\section*{Work done by a gate step on a single-electron box}

\subsection*{Problem}

An aluminium single-electron box in its normal state is modelled by two charge states, $n=0$ and $n=1$ excess electrons on the island. The gate charge in units of $e$ is $\lambda$, and the charging energy is $E_C(n-\lambda)^2$ with an assumed $E_C=0.8\,\mathrm{meV}$. Dropping the term $E_C\lambda^2$, which does not depend on $n$, and using $n^2=n$ gives
\begin{equation}
H(\lambda)=A+\lambda V,\qquad A=E_C n,\qquad V=-2E_C n .
\end{equation}
The electron gas is taken to contribute the same factor to the partition function for both $n$ and all $\lambda$, so it is omitted. Weak tunnelling brings the box to equilibrium at $T=2\,\mathrm{K}$ before the step; its term in $H$ is neglected. The gate then steps suddenly from $\lambda_0=0.40$ to $\lambda_1=0.48$, leaving the state unchanged during the step. Work $W$ is positive when done on the box.

Write $H_j=H(\lambda_j)$, $\beta=1/k_BT$, $Z_j=\mathrm{Tr}\,e^{-\beta H_j}$, $\rho_j=e^{-\beta H_j}/Z_j$ and $F=-k_BT\ln Z$.

(a) Relate the characteristic function of work to the Loschmidt amplitude, and find when the modulus of that amplitude first reaches its minimum.

(b) Derive the irreversible work $W_{\rm irr}=\langle W\rangle-\Delta F$ as a relative entropy, and evaluate it.

(c) Derive its quadratic form for a small step, and compare.

\subsection*{Solution}

\textbf{(a)} Let $H_0|a\rangle=E_a|a\rangle$, $H_1|b\rangle=E'_b|b\rangle$ and $p_a=e^{-\beta E_a}/Z_0$. Energy measurements just before and just after the step give
\begin{equation}
P(W)=\sum_{a,b}p_a\,|\langle b|a\rangle|^2\,\delta\bigl(W-E'_b+E_a\bigr).
\end{equation}
Multiplying by $e^{iuW}$, integrating over $W$ and summing over $b$,
\begin{equation}
G(u)=\sum_a p_a e^{-iuE_a}\langle a|e^{iuH_1}|a\rangle
=\mathrm{Tr}\bigl[e^{iuH_1}e^{-iuH_0}\rho_0\bigr].
\end{equation}
With the Loschmidt amplitude defined as
\begin{equation}
L(t)=\mathrm{Tr}\bigl[e^{iH_0t/\hbar}e^{-iH_1t/\hbar}\rho_0\bigr],
\end{equation}
complex conjugation and the cyclic property of the trace give $G(u)=L(\hbar u)^*$.

In the box, $n$ is conserved, so $W=wn$ with
\begin{equation}
w=-2E_C(\lambda_1-\lambda_0)=-0.128\,\mathrm{meV}.
\end{equation}
The level splittings are $\varepsilon_j=E_C(1-2\lambda_j)$, that is, $\varepsilon_0=0.160\,\mathrm{meV}$ and $\varepsilon_1=0.0320\,\mathrm{meV}$. With $k_BT=0.172\,\mathrm{meV}$, the initial probability of $n=1$ is
\begin{equation}
p=\frac{1}{1+e^{\beta\varepsilon_0}}=0.283.
\end{equation}
Hence $G(u)=1-p+p\,e^{iuw}$ and
\begin{equation}
|L(t)|^2=1-4p(1-p)\sin^2\frac{wt}{2\hbar}.
\end{equation}
The first minimum lies at
\begin{equation}
t=\frac{\pi\hbar}{|w|}=16.2\,\mathrm{ps},\qquad |L|=|1-2p|=0.433 .
\end{equation}

\textbf{(b)} Setting $u=i\beta$ in $G(u)$ cancels $e^{\beta H_0}$ against $\rho_0$:
\begin{equation}
\langle e^{-\beta W}\rangle=\frac{\mathrm{Tr}\,e^{-\beta H_1}}{Z_0}=\frac{Z_1}{Z_0}=e^{-\beta\Delta F}.
\end{equation}
The first derivative gives $\langle W\rangle=-iG'(0)=\mathrm{Tr}[\rho_0(H_1-H_0)]$. Since $\ln\rho_j=-\beta H_j-\ln Z_j$,
\begin{equation}
D(\rho_0\|\rho_1)=\mathrm{Tr}[\rho_0(\ln\rho_0-\ln\rho_1)]
=\beta\langle W\rangle+\ln\frac{Z_1}{Z_0},
\end{equation}
and therefore
\begin{equation}
W_{\rm irr}=\langle W\rangle-\Delta F=k_BT\,D(\rho_0\|\rho_1).
\end{equation}

For the box, $Z_j=1+e^{-\beta\varepsilon_j}$, so $Z_0=1.40$ and $Z_1=1.83$. Then
\begin{align}
\langle W\rangle&=pw=-0.0363\,\mathrm{meV},\\
\Delta F&=-k_BT\ln(Z_1/Z_0)=-0.0468\,\mathrm{meV},\\
W_{\rm irr}&=0.0105\,\mathrm{meV}.
\end{align}
As a check, the equilibrium probability of $n=1$ after the step is $q=1/(1+e^{\beta\varepsilon_1})=0.454$, and
\begin{equation}
D=(1-p)\ln\frac{1-p}{1-q}+p\ln\frac{p}{q}=0.0612,
\end{equation}
which multiplied by $k_BT$ gives the same $W_{\rm irr}$. The dropped term $E_C\lambda^2$ would shift $\langle W\rangle$ and $\Delta F$ equally, so it leaves $W_{\rm irr}$ unchanged.

\textbf{(c)} Let $\delta\lambda=\lambda_1-\lambda_0$. The cyclic property gives $dZ/d\lambda=-\beta\,\mathrm{Tr}[Ve^{-\beta H}]$, even when $A$ and $V$ do not commute. Thus $F'(\lambda_0)=\mathrm{Tr}[\rho_0V]$ and $\langle W\rangle=\delta\lambda\,F'(\lambda_0)$. Subtracting the Taylor series of $\Delta F$,
\begin{equation}
W_{\rm irr}=-\frac{\delta\lambda^2}{2}\,\frac{d^2F}{d\lambda^2}\bigg|_{\lambda_0}+O(\delta\lambda^3).
\end{equation}
In the box, $F'=-2E_Cp$ and $dp/d\lambda=2\beta E_Cp(1-p)$, so
\begin{equation}
W_{\rm irr}\simeq 2\beta E_C^2\,\delta\lambda^2\,p(1-p)=0.00965\,\mathrm{meV}.
\end{equation}
For this step, the quadratic form lies below the result of part (b) by $8.5\,\%$.

The plot below shows the full irreversible work and its quadratic form against the final gate charge $\lambda_1$, with $\lambda_0=0.40$, $T=2\,\mathrm{K}$ and $E_C=0.8\,\mathrm{meV}$ held fixed. The curves merge for small steps about $\lambda_0$. Over the plotted range, the quadratic form is too low for upward steps and too high for downward ones, because it is symmetric in $\delta\lambda$ and the full result is not.

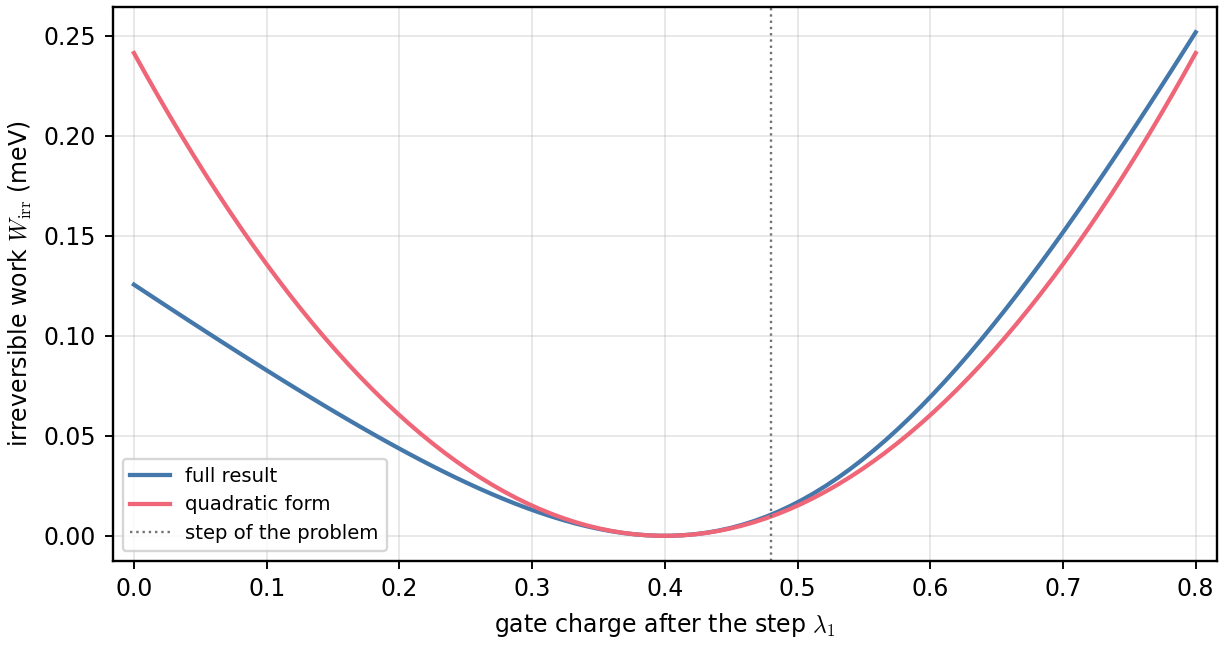

